The Yosida function: spin shift of a singlet superconductor

The spin part of the Knight shift measures the polarisation that an applied field induces in the conduction electrons. We show that in a singlet superconductor this polarisation is carried by thermally excited quasiparticles, and that the shift divided by its normal-state value is a thermal average of the quasiparticle density of states, the Yosida function Y(T). We then find its limiting forms for an isotropic gap and for a two-dimensional d-wave gap.

1. Premises and conventions

(i) The electrons occupy one spin-degenerate band of a crystal of N_a equivalent atoms. The band energy ξ_k is measured from the chemical potential, and ξ_k is even in the wave vector k. The normal-state density of states N₀, per atom and per spin direction, is constant over the energies involved. Sums over k therefore become

(1/N_a) Σ_k … → N₀ ∫ dξ ⟨…⟩_FS,

where ξ runs from −∞ to ∞ and ⟨…⟩_FS is the Fermi-surface average, weighted by the density of states and normalised to unity.

(ii) The electrons interact through a pairing attraction, treated in the Bardeen–Cooper–Schrieffer (BCS) mean-field approximation, and have no other interaction. The pairs are spin singlets. The gap function Δ_k is real and even in k. It depends on temperature and on position on the Fermi surface, but not on ξ.

(iii) There is no impurity scattering and no spin–orbit coupling. The field B is uniform, points along z, and acts on the electrons through their spins alone, with g = 2. An electron labelled ↑ has spin along +z, magnetic moment −μ_B and Zeeman energy +b, where b = μ_B B.

(iv) A nucleus of spin I and gyromagnetic ratio γ_n couples to the electron spin per atom, s, through the contact interaction A I·s, with both spins in units of ħ. The constant A is the same for all states near the Fermi surface and is unchanged by pairing. The coupling is treated to first order.

(v) The response is linear: we take B → 0 at fixed temperature.

We write β = 1/(k_B T) and f(E) = 1/[exp(βE) + 1]. The derivative of the Fermi function,

−f′(E) = (β/4) sech²(βE/2),  (1)

is even in E, decreases with |E|, and has unit integral over the real axis because f falls from 1 to 0.

2. The shift is proportional to the spin susceptibility

To first order in A the electron spin is replaced by its thermal average, which points along z. The nuclear Hamiltonian becomes

H_n = −γ_n ħB I_z + A⟨s_z⟩ I_z = −γ_n ħB (1 + K_s) I_z.

This defines the spin shift K_s as the fractional increase of the resonance frequency at fixed field. The electronic moment per atom is m = −2μ_B⟨s_z⟩. Defining the spin susceptibility per atom by χ = m/B, we obtain

K_s = −A⟨s_z⟩/(γ_n ħB) = Aχ/(2μ_B γ_n ħ).  (2)

Let K_n and χ_n be the spin shift and the susceptibility of the normal state. By premise (iv) the coefficient of χ in (2) is the same in both states, so

K_s(T)/K_n = χ(T)/χ_n.  (3)

3. Quasiparticles in a field

Let c†(k↑) create an electron in the state k↑, and let n(k↑) be its occupation number. Apart from a constant, the mean-field Hamiltonian is Σ_k H_k, with

H_k = (ξ_k + b) n(k↑) + (ξ_k − b) n(−k↓) − Δ_k (P_k† + P_k),  (4)

where P_k† = c†(k↑) c†(−k↓) creates a pair. Because Δ_k is even and the fermion operators anticommute, P_k† may be replaced, in the sum over k, by ½[c†(k↑) c†(−k↓) − c†(k↓) c†(−k↑)]. This singlet combination is invariant under spin rotations. Quantising the spin along the field therefore costs no generality, and χ does not depend on the field direction.

Different H_k are bilinear in different fermion operators, so they commute and can be diagonalised separately. Each acts on four states: empty, k↑ occupied, −k↓ occupied, and both occupied. The pairing term gives zero on the two singly occupied states, which are thus eigenstates with energies ξ_k + b and ξ_k − b and with spins +1/2 and −1/2.

The empty and doubly occupied states have diagonal energies 0 and 2ξ_k, the Zeeman energies having cancelled in the second. They are coupled by the matrix element −Δ_k. The eigenvalues w satisfy w(w − 2ξ_k) − Δ_k² = 0, which gives

w = ξ_k ± E_k,  E_k = (ξ_k² + Δ_k²)^(1/2).  (5)

Both of these eigenstates have zero spin along z, and their energies do not contain b.

Measured from ξ_k − E_k, the four levels lie at 0, E_k + b, E_k − b and 2E_k. These are the levels of two independent fermions, the quasiparticles, with energies E_k + b and E_k − b. With the abbreviations p = exp[−β(E_k + b)] and q = exp[−β(E_k − b)], the partition sum of the four levels is

Z_k = 1 + p + q + pq = (1 + p)(1 + q).  (6)

The spin comes from the two singly occupied states, whose probabilities are p/Z_k and q/Z_k. Hence

⟨n(k↑) − n(−k↓)⟩ = (p − q)/Z_k = p/(1 + p) − q/(1 + q) = f(E_k + b) − f(E_k − b).  (7)

We shall also need the pair amplitude. The grand potential of one block is Ω_k = ξ_k − E_k − k_B T ln Z_k, and (4) shows that ∂Ω_k/∂Δ_k = −⟨P_k† + P_k⟩ = −2⟨P_k⟩, the amplitude being real. Using ∂E_k/∂Δ_k = Δ_k/E_k, we find

⟨P_k⟩ = (Δ_k/2E_k) [1 − f(E_k + b) − f(E_k − b)].  (8)

4. The Yosida function

Multiplying (7) by −μ_B and summing over k gives the moment per atom,

m = μ_B N₀ ∫ dξ ⟨f(E_k − b) − f(E_k + b)⟩_FS.  (9)

The integrand vanishes at b = 0 whatever the value of the gap. A field-induced change of the gap therefore does not contribute to m in first order, and we may use the zero-field gap. To first order in b the difference of Fermi functions is −2b f′(E_k), so that

χ = 2μ_B² N₀ Y(T),  Y(T) = ∫ dξ ⟨−f′(E_k)⟩_FS.  (10)

In the normal state E_k = |ξ|. Since (1) is even and has unit integral, Y = 1 and χ_n = 2μ_B² N₀, the Pauli susceptibility. Equation (3) then gives K_s/K_n = Y.

To express Y through the density of states, we change the variable from ξ to E at each point of the Fermi surface. Each energy E > |Δ_k| is reached from two values of ξ, and on either branch |dξ/dE| = E/(E² − Δ_k²)^(1/2). Because f′ is even, the two branches can be assigned to positive and negative E. We define

N_s(E)/N₀ = ⟨ |E|/(E² − Δ_k²)^(1/2) ⟩_FS,  (11)

where points with |Δ_k| > |E| contribute zero. The result is

K_s(T)/K_n = Y(T) = ∫ [N_s(E)/N₀] (−df/dE) dE,  (12)

with E running from −∞ to ∞. It holds under premises (i) to (v) for any singlet gap function of the kind stated. Since E_k ≥ |ξ| and −f′ decreases with |E|, equation (10) also shows that 0 < Y ≤ 1 at any T > 0: singlet pairing reduces the magnitude of the spin shift.

5. Isotropic gap: dependence on Δ/k_B T

Let Δ_k = Δ > 0 and put x = Δ/(k_B T). With y = βξ, equations (1) and (10) give a function of the single variable x,

Y = (1/2) ∫₀^∞ sech²[(y² + x²)^(1/2)/2] dy,  (13)

which decreases monotonically as x grows.

For large x we use (12). All quasiparticle energies are at least Δ, so replacing −f′(E) by β exp(−βE) at positive E makes a relative error of order exp(−x). Put E = Δ + ε. The exponential confines ε to values of order k_B T, which is small compared with Δ, and we expand

N_s/N₀ = (Δ + ε)/[ε(2Δ + ε)]^(1/2) = (Δ/2ε)^(1/2) [1 + 3ε/(4Δ) + …].

Counting both signs of E, we have

Y ≈ 2β exp(−x) ∫₀^∞ (Δ/2ε)^(1/2) [1 + 3ε/(4Δ) + …] exp(−βε) dε.

The integrals of ε^(−1/2) exp(−βε) and ε^(1/2) exp(−βε) are (π/β)^(1/2) and (π/β)^(1/2)/(2β). Therefore

Y = (2πx)^(1/2) exp(−x) [1 + 3/(8x) + O(1/x²)].  (14)

For small x we use (13). As sech² is even and smooth, the integrand is a smooth function of x². Its derivative with respect to x² at x = 0 is −sech²(y/2) tanh(y/2)/(2y). With z = y/2 this gives

Y = 1 − a x² + O(x⁴),  a = (1/4) ∫₀^∞ (sech²z tanh z/z) dz = 7ζ(3)/(4π²),  (15)

where the last step uses a tabulated integral and ζ is the Riemann zeta function. To turn (14) and (15) into functions of temperature we need Δ(T).

6. Isotropic gap: dependence on temperature

We add one premise. The attraction has a constant strength V between states with |ξ| < E_c and vanishes otherwise, and the coupling is weak, meaning that E_c is much larger than both Δ and k_B T_c, with T_c the transition temperature. The gap is then confined to this shell. At the edge of the shell the integrand of (10) is of order exp(−βE_c), so (13) continues to hold in the weak-coupling limit.

The self-consistency condition is Δ = (V/N_a) Σ_k ⟨P_k⟩, summed over the shell. We insert (8) at b = 0, use 1 − 2f(E) = tanh(βE/2), and divide by Δ. With λ = N₀V and E = (ξ² + Δ²)^(1/2),

1/λ = ∫ [tanh(βE/2)/E] dξ,  0 ≤ ξ ≤ E_c.  (16)

At T = 0 the hyperbolic tangent is 1. Writing Δ₀ for the gap at T = 0, the integral is arsinh(E_c/Δ₀), which becomes ln(2E_c/Δ₀) at weak coupling.

At T_c the gap vanishes, and the integral is that of tanh z/z from 0 to L = E_c/(2k_B T_c). Integration by parts for large L gives ln L − ∫₀^∞ ln z sech²z dz. The remaining integral has the tabulated value ln(π/4) − γ_E, where γ_E is Euler's constant. Thus

1/λ = ln(2E_c/Δ₀) = ln[2 exp(γ_E) E_c/(πk_B T_c)],  (17)

and comparison of the two logarithms yields

Δ₀/(k_B T_c) = π exp(−γ_E) = 1.764.  (18)

At intermediate temperatures we again write tanh(βE/2) = 1 − 2f(E) in (16). The first term integrates to ln(2E_c/Δ). The second converges, so its upper limit can be sent to infinity. Substituting ξ = Δ sinh u, for which dξ/E = du, and eliminating λ by (17), we obtain

ln(Δ₀/Δ) = G(x),  G(x) = 2 ∫₀^∞ du/[exp(x cosh u) + 1].  (19)

Since k_B T = Δ/x, equations (18) and (19) give the temperature as a function of x:

T/T_c = π exp(−γ_E) exp[−G(x)]/x.  (20)

Equations (13) and (20) are a parametric representation of Y(T) for 0 < T < T_c.

Low temperature. For large x, putting cosh u ≈ 1 + u²/2 in (19) gives G ≈ (2π/x)^(1/2) exp(−x). The difference between Δ₀/(k_B T) and x is then approximately xG, which tends to zero. We may therefore replace Δ by Δ₀ in the leading term of (14), including its exponent:

Y ≈ (2πΔ₀/k_B T)^(1/2) exp(−Δ₀/k_B T)  for k_B T ≪ Δ₀.  (21)

The spin shift vanishes at T = 0, with an activation energy equal to the gap.

Near the transition. The functions G and Y are related. Differentiating (19) under the integral sign gives

x dG/dx = −(x/2) ∫₀^∞ cosh u sech²[(x cosh u)/2] du = −Y,

where the last equality is (13) with y = x sinh u. The logarithmic derivative of (20) is consequently

d ln T/d ln x = −(1 − Y).  (22)

The right side is negative for x > 0. Thus x falls as T rises, and Y increases monotonically with temperature. We integrate (22) from x = 0, where T = T_c, and insert (15):

ln(T_c/T) = ∫₀^x [1 − Y(x′)] dx′/x′ = a x²/2 + O(x⁴).

Near T_c the left side equals 1 − T/T_c to first order, so a x² ≈ 2(1 − T/T_c). Substitution in (15) eliminates a:

Y ≈ 1 − 2(1 − T/T_c)  for 0 ≤ 1 − T/T_c ≪ 1.  (23)

The remainder is of order (1 − T/T_c)². The shift is continuous at the transition, while the slope of K_s/K_n jumps from zero above T_c to 2/T_c below it.

7. Two-dimensional d-wave gap

Now take a circular Fermi surface with azimuth φ and the gap Δ_k = Δ_d cos 2φ, with Δ_d > 0. This gap is even in k, so (12) applies. By symmetry, the average of a function of |cos 2φ| over the circle equals the average of the same function of sin θ over 0 ≤ θ ≤ π/2. For η = |E|/Δ_d < 1, equation (11) becomes

N_s/N₀ = (2/π) ∫ η dθ/(η² − sin²θ)^(1/2),  0 ≤ θ ≤ arcsin η.

The substitution sin θ = η sin ψ maps this range onto 0 ≤ ψ ≤ π/2. The square root becomes η cos ψ, and dθ = η cos ψ dψ/(1 − η² sin²ψ)^(1/2). Hence

N_s/N₀ = (2η/π) ∫₀^(π/2) dψ/(1 − η² sin²ψ)^(1/2) = η + η³/4 + O(η⁵),  (24)

where we have expanded the integrand and used the mean value 1/2 of sin²ψ. The states near the nodes of the gap thus give a density of states linear in |E|.

For k_B T ≪ Δ_d, energies above Δ_d enter (12) with a factor exp(−Δ_d/k_B T) and do not contribute to an expansion in powers of T. We insert (24) and integrate by parts:

∫ |E| (−f′) dE = 2 ∫₀^∞ f dE = 2 ln 2 · k_B T,

∫ |E|³ (−f′) dE = 6 ∫₀^∞ E² f dE = 9ζ(3) (k_B T)³.

The integrals on the left run over the whole real axis. Those on the right follow by expanding f in powers of exp(−βE) and summing the alternating series. The result is

Y = 2 ln 2 (k_B T/Δ_d) + (9/4) ζ(3) (k_B T/Δ_d)³ + ….  (25)

In the leading term Δ_d may be given its value at T = 0. The spin shift again vanishes at zero temperature, but linearly, Y ≈ 2 ln 2 · k_B T/Δ_d, because the nodes supply quasiparticles of arbitrarily low energy.

8. Numerical illustration: ²⁷Al in a model aluminium film

Consider the ²⁷Al resonance of a thin film in a field of 0.01 T parallel to its plane. We model the film by premises (i) to (v) with an isotropic weak-coupling gap. In particular, the model has a uniform field and contains neither orbital effects of the field nor spin–orbit scattering. We assume a transition temperature T_c = 1.5 K and a normal-state spin shift K_n = 1500 ppm. For the cutoff we take E_c = k_B Θ_D, where Θ_D = 428 K is the Debye temperature of bulk aluminium (a compiled value, listed by Wikipedia). The results below are those of this model.

Equation (18) gives Δ₀ = 0.228 meV, and (17) gives λ = 0.173. The ratio E_c/Δ₀ is 162, so the weak-coupling premise is met. At the lowest temperature considered, 0.3 K, the parameter of the expansion in the field is b/(k_B T) = 0.022, and it is smaller at the other temperatures.

For each temperature we solve (20) for x, obtain the gap from Δ = x k_B T, evaluate Y from (13), and form K_s = K_n Y.

T (K)    x    Δ (meV)    Y    K_s (ppm)
0.30    8.82    0.228    0.00115    1.72
0.60    4.34    0.225    0.0721    108
0.90    2.67    0.207    0.293    440
1.20    1.57    0.162    0.618    927
1.40    0.824    0.0994    0.868    1303

At 1.4 K the linear law (23) gives Y = 0.867, against 0.868 from the full integral. At 0.3 K the activated law (21) gives 0.00110. Keeping the term 3/(8x) of (14) raises this to 0.00115, against 0.00115 from the full integral. On cooling from T_c to 0.3 K, the spin shift of the model film thus falls from 1500 ppm to 1.72 ppm.

How much of this fall do the two limiting laws describe? The figure shows Y = K_s/K_n against T/T_c for the isotropic weak-coupling gap, Δ₀ = 1.764 k_B T_c, together with the tabulated values, the activated law (21) and the linear law (23). The activated law follows the exponential tail and the linear law stays close to the full curve down to about 0.80 T_c, but both lie below it in between, where (13) and (20) are needed.

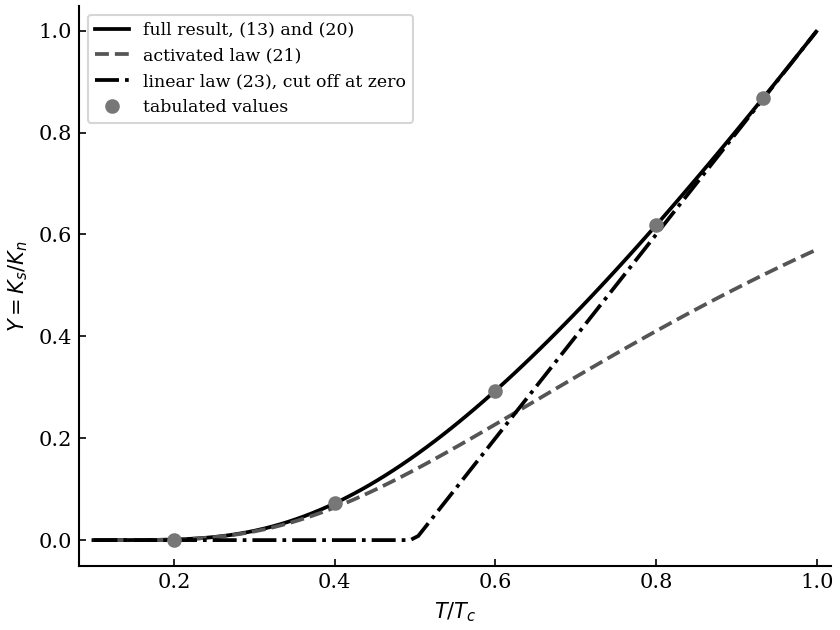

